# Clearing the stringer at a vertical step

A film of thickness $h$ that follows a vertical step of height $H$ has the vertical thickness $h+H$ at the foot of the step. Vertical etching that stops when the flat film is gone leaves a strip along the foot, the stringer. Where several gate lines cross the same step, this strip joins them. Its removal sets two requirements,

$$f\ \ge\ \frac{H}{h},\qquad S\ \ge\ \frac{H}{d},$$

where $f$ is the fractional overetch, $S$ the selectivity to the oxide that caps the step, and $d$ the thickness which this oxide may lose.

### On the symbols

The coordinate $x$ runs horizontally away from the step and $z$ runs upward. The structure is uniform along the wall. Before deposition the solid surface lies at $z=H$ for $x\le 0$ and at $z=0$ for $x>0$.

The height $H$ is measured from the floor to the surface on which the film was deposited. A fin of silicon height $H_\mathrm{f}$ with a cap oxide of thickness $c$ on top therefore makes a step of height

$$H=H_\mathrm{f}+c .$$

The film recedes vertically at the rate $r$ and the exposed oxide at the rate $r_\mathrm{ox}$. The selectivity is $S=r/r_\mathrm{ox}$. The flat film is cleared at $t_0=h/r$, and the fractional overetch at time $t$ is $f=(t-t_0)/t_0$. The permitted loss satisfies $0<d\le c$.

### On the premises

1. The film is conformal: it fills every point outside the solid whose distance from the solid is at most $h$.
2. Ions arrive vertically with a uniform, constant flux. Each removes the same mean number of film atoms, whatever the tilt of the surface. There is no other removal, no redeposition and no reflection of ions from walls.
3. Oxide under film loses nothing. Exposed horizontal oxide recedes at the constant rate $r_\mathrm{ox}$. The floor consists of the same oxide as the cap.

### On the word "conformal"

Conformality fixes a distance, whereas vertical etching needs the height of a column. The passage from one to the other goes as follows.

Let the solid fill all points with $z\le s(x)$. A solid point at $(x',z')$ accounts for film in the column at $x$ if $|x-x'|\le h$, and it does so up to the height $z'+\sqrt{h^2-(x-x')^2}$. The highest such point at a given $x'$ has $z'=s(x')$. The solid points beneath it account for the lower parts of the same column, so the column contains no void. The top of the film is therefore

$$Z(x)=\max_{|x'-x|\le h}\left[s(x')+\sqrt{h^2-(x-x')^2}\right],$$

and the vertical film thickness is $T(x)=Z(x)-s(x)$.

Apply this to the step. For $x\le0$ the choice $x'=x$ makes both terms as large as they can be, $s=H$ and the root equal to $h$. Hence $Z=H+h$ and $T=h$ on top of the step.

For $x>0$ there are two groups of candidates:

- Points with $x'\le 0$ have $s=H$. The nearest, $x'=0$, gives the largest root. They contribute $H+\sqrt{h^2-x^2}$ if $x\le h$, and nothing if $x>h$.
- Points with $x'>0$ have $s=0$. The best choice is $x'=x$, which contributes $h$.

The thickness above the floor is the larger contribution:

$$T(x)=\begin{cases}\max\left(h,\;H+\sqrt{h^2-x^2}\right), & 0<x\le h,\\[2pt] h, & x>h.\end{cases}$$

This function does not increase with $x$. Its least upper bound is the limit at the wall,

$$\lim_{x\to0^+}T(x)=H+h .$$

### On films thicker than the step is high

The result does not require $h<H$, although the film surface looks different in the two cases.

If $H>h$, the thickness falls abruptly from $H$ to $h$ at $x=h$. The film surface has a vertical part there.

If $H<h$, the rounded part meets the flat part where $H+\sqrt{h^2-x^2}=h$. Squaring $\sqrt{h^2-x^2}=h-H$ gives

$$x_\mathrm{c}=\sqrt{H(2h-H)}\;<\;h .$$

The film surface then has no vertical part, yet the thickness at the foot is still $H+h$. A gently rounded film surface is thus no sign that the foot will clear early.

### On neighbouring fins

Suppose that any number of features stand on the floor, all with heights between $0$ and $H$. In the formula for $Z$ the first term is then at most $H$ and the root at most $h$, so $Z\le H+h$. Since $s\ge0$, also $T\le H+h$. Neighbours cannot raise the requirement, and each vertical wall of full height reaches it.

Neighbours do change where film remains. In a gap of width $g\le 2h$ between two equal fins, the nearer wall gives the larger root. The thinnest film lies at mid-gap:

$$T_\mathrm{mid}=\max\left(h,\;H+\sqrt{h^2-g^2/4}\right).$$

When the second entry is the larger one, the floor of the gap first appears after the depth $H+\sqrt{h^2-g^2/4}$ has been removed. It is clear after $H+h$. The entire gap then opens during the removal of the last $h-\sqrt{h^2-g^2/4}$.

### On a wall that is not quite vertical

Let the solid surface fall linearly from $H$ at $x=0$ to $0$ at $x=b$, with $b<h$ and $b^2<H\sqrt{h^2-b^2}$. This comment concerns the film thickness alone.

For a column at $0<x\le b$, a point of the slope with $0\le x'\le x$ contributes $H(1-x'/b)+\sqrt{h^2-(x-x')^2}$. The derivative with respect to $x'$ is

$$-\frac{H}{b}+\frac{x-x'}{\sqrt{h^2-(x-x')^2}}\ \le\ -\frac{H}{b}+\frac{b}{\sqrt{h^2-b^2}}\ <\ 0 .$$

The largest contribution comes from the upper edge, $x'=0$. Points with $x'<0$ are as high as the edge but farther away, and points with $x'>x$ are lower and farther away than $x'=x$. Therefore $Z=H+\sqrt{h^2-x^2}$, and

$$T(x)=\sqrt{h^2-x^2}+\frac{Hx}{b}.$$

Its derivative, $H/b-x/\sqrt{h^2-x^2}$, is positive by the same condition, so $T$ grows down to the foot. Beyond the foot the floor is level, and $Z$ does not rise because $s$ nowhere rises with $x$. The greatest thickness is thus $H+\sqrt{h^2-b^2}$. Compared with the vertical wall, the required overetch falls by

$$1-\sqrt{1-\frac{b^2}{h^2}}=\frac{b^2}{2h^2}+\dots$$

The correction starts at second order in $b/h$, and for $b\to0$ the vertical step is recovered.

### On "purely vertical" etching of a curved surface

The film near the step has a tilted surface, so it must be shown that each column shortens at the same rate.

Let $\Gamma$ be the ion flux through a horizontal area, $Y$ the number of film atoms removed per ion, and $n$ the number of atoms per volume of film. A surface element whose normal makes the angle $\theta$ with the vertical receives the flux $\Gamma\cos\theta$. It recedes along its normal at

$$v_n=\frac{Y\Gamma\cos\theta}{n}.$$

A normal displacement $v_n\,\mathrm dt$ lowers the surface, at fixed $x$, by $v_n\,\mathrm dt/\cos\theta$. The cosines cancel:

$$r=\frac{v_n}{\cos\theta}=\frac{Y\Gamma}{n}.$$

Each column has a single top, and a vertical ray reaches it without crossing another part of the film. There is no shadowing. Vertical surfaces receive no ions and stay in place. After time $t$ the remaining film is

$$R(x,t)=\max\left(0,\;T(x)-rt\right).$$

### On the overetch

The flat film vanishes at $t_0=h/r$. The last film vanishes at the foot, at

$$t_\mathrm{c}=\frac{h+H}{r}.$$

The required fractional overetch is therefore

$$f_\mathrm{min}=\frac{t_\mathrm{c}-t_0}{t_0}=\frac{(h+H)/r-h/r}{h/r}=\frac{H}{h}.$$

The rate has cancelled. At a fixed step height, a thinner film needs a larger fraction but the same additional depth, $H$.

### On the shape of what remains

Stop the etch at some $f$ with $0\le f<H/h$. The removed depth is $(1+f)h$, and the strip has at the wall the height

$$\delta=H+h-(1+f)h=H-fh .$$

At the distance $x\le h$ from the wall, its height is $\delta-h+\sqrt{h^2-x^2}$ wherever this is positive. For $\delta\le h$ the strip ends where the expression vanishes, so its width is

$$w(\delta)=\sqrt{h^2-(h-\delta)^2}=\sqrt{2h\delta-\delta^2}.$$

For $\delta>h$ the expression is positive up to $x=h$, and the width is $h$. These widths hold on an open floor, where strips from different walls do not meet.

The inequality $w>\delta$ is equivalent to $2h\delta-\delta^2>\delta^2$, hence to $\delta<h$. Once the strip is lower than the film thickness, it is wider than it is high.

The cross-section follows by adding up layers. Lowering the strip by $\mathrm d\delta$ removes the area $w\,\mathrm d\delta$, so for $\delta\le h$

$$A(\delta)=\int_0^\delta w(\delta')\,\mathrm d\delta'
=\frac{h^2}{2}\arccos\left(1-\frac{\delta}{h}\right)-\frac{h-\delta}{2}\sqrt{2h\delta-\delta^2}.$$

Differentiation of the right-hand side returns $w$, and the expression vanishes at $\delta=0$.

This bears on end-point detection. During the overetch, each unit length of wall releases film volume at the rate $rw$. With $\delta=r(t_\mathrm{c}-t)$, this rate approaches $r\sqrt{2hr(t_\mathrm{c}-t)}$ near the end. A signal proportional to it falls as the square root of the time left. The large drop when the flat film clears marks $t_0$, whereas the stringer is gone at $t_\mathrm{c}$.

### On the cap and the moment its loss begins

The film on top of the step has the thickness $h$, so the cap is covered until $t_0$. From $t_0$ to $t_\mathrm{c}$ it is exposed for the time $H/r$ and loses

$$\Delta=r_\mathrm{ox}(t_\mathrm{c}-t_0)=r_\mathrm{ox}\,\frac{H}{r}=\frac{H}{S}.$$

The condition $\Delta\le d$ gives

$$S\ge\frac{H}{d}.$$

The numerator is $H$, not $h+H$, because the first part of the etch does not reach the cap. Nor does the erosion of the cap shorten the overetch: the columns beside the wall are etched independently of the columns above the fin.

The open floor is also exposed from $t_0$ onward and loses the same $H/S$. The floor next to the wall is uncovered last and has lost nothing at $t_\mathrm{c}$.

### On counting the cap in the step

If the cap may be used up entirely, $d=c$ and

$$S_\mathrm{min}=\frac{H_\mathrm{f}+c}{c}=1+\frac{H_\mathrm{f}}{c}.$$

Using the silicon height alone would give $H_\mathrm{f}/c$, which is too small by one. At that lower selectivity the cap lasts while a film depth $S c=H_\mathrm{f}$ is removed. The foot then still carries film of height $c$. During its removal the top of the fin is bare, and if fin and film are etched at equal rates, the fin loses the height $c$.

### On a change of recipe at $t_0$

Let the flat film be etched at the rate $r_1$, and let a second recipe with rate $r_2$ and selectivity $S_2$ take over at $t_0$. The depth still to be removed at the foot is $H$. The second step lasts $H/r_2$, and the cap loses $H/S_2$. The requirement becomes $S_2\ge H/d$; the selectivity of the first recipe does not enter.

The ratio of times is now

$$\frac{H/r_2}{h/r_1}=\frac{H}{h}\,\frac{r_1}{r_2}.$$

The fraction $H/h$ remains correct as a ratio of film depths. It equals the ratio of times when $r_1=r_2$.

### On unequal rates across a wafer

Return to one recipe, and let the local film rate lie between $(1-u)r$ and $(1+u)r$, with $0\le u<1$ and both ends reached. Let the oxide rate vary by the same local factor, so that $S$ is the same everywhere. The slowest place clears its foot at

$$t_\mathrm{s}=\frac{h+H}{(1-u)r}.$$

By then a place with film rate $v$ could have removed the film depth $vt_\mathrm{s}$, of which $h$ was spent on the film above the cap. Its cap has lost $(vt_\mathrm{s}-h)/S$. This grows with $v$, so the fastest place decides:

$$S_\mathrm{min}(u)=\frac{1}{d}\left[(h+H)\frac{1+u}{1-u}-h\right]
=\frac{1}{d}\left[H+\frac{2u\,(h+H)}{1-u}\right].$$

The second form follows from $(1+u)/(1-u)=1+2u/(1-u)$. The rate spread multiplies the full foot thickness $h+H$, not the step height alone. For $u=0$ the bound $H/d$ returns.

### Numerical illustration: amorphous silicon over capped fins

An amorphous silicon film of $h=$ 60 nm covers fins with 50 nm of silicon above the floor and a cap oxide of 3 nm on top. The premises above define the model, and one recipe is used throughout.

**Step and foot.** The step height is $H=$ 53 nm. The film is thicker than the step is high, so its surface has no vertical part. At the foot its vertical thickness is 113 nm.

**Overetch.** The required fraction is $H/h=$ 0.883, that is, 88.3 % of the time needed to clear the flat film.

**Selectivity.** If the entire cap may be lost, $S$ must be at least 17.7. The silicon height alone would have given 16.7. If an assumed remainder of 1 nm of cap must survive, the bound rises to 26.5.

**Rate spread.** With an assumed $u=$ 0.02 and the entire cap available, the bound is 19.2 instead of 17.7.

**Stopping early.** At a chosen overetch fraction of 0.5, the strip beside a fin on open floor is still 23 nm high at the wall and 47.2 nm wide. Its cross-section is 758 nm². In a gap of assumed width 30 nm between two fins, the floor is still covered everywhere, at mid-gap by 21.1 nm of film. This gap first opens after a removed depth of 111.1 nm.

On open floor, a strip 8 nm high at the wall and 29.9 nm wide is left even at $f=$ 0.75. The curves show the height of the remaining film against the distance $x$ from the wall for four overetch fractions, with $h=$ 60 nm and $H=$ 53 nm held fixed.

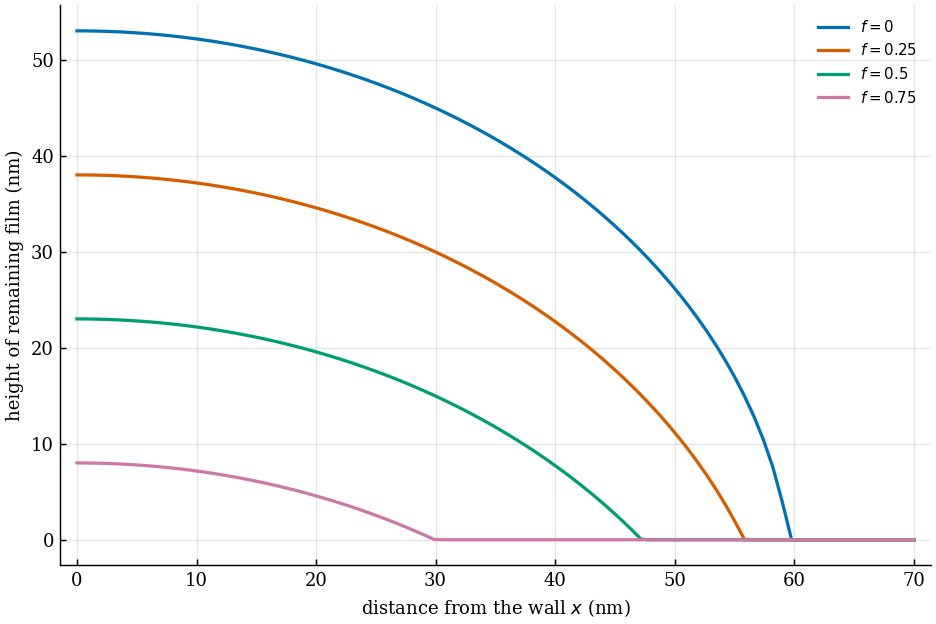

**Wall inclination.** An assumed horizontal run of 5 nm between the upper edge and the foot lowers the greatest vertical film thickness by 0.209 nm.

For the vertical wall and uniform rates, the etch must therefore remove a film depth of 113 nm, with a selectivity to the cap oxide of at least 17.7.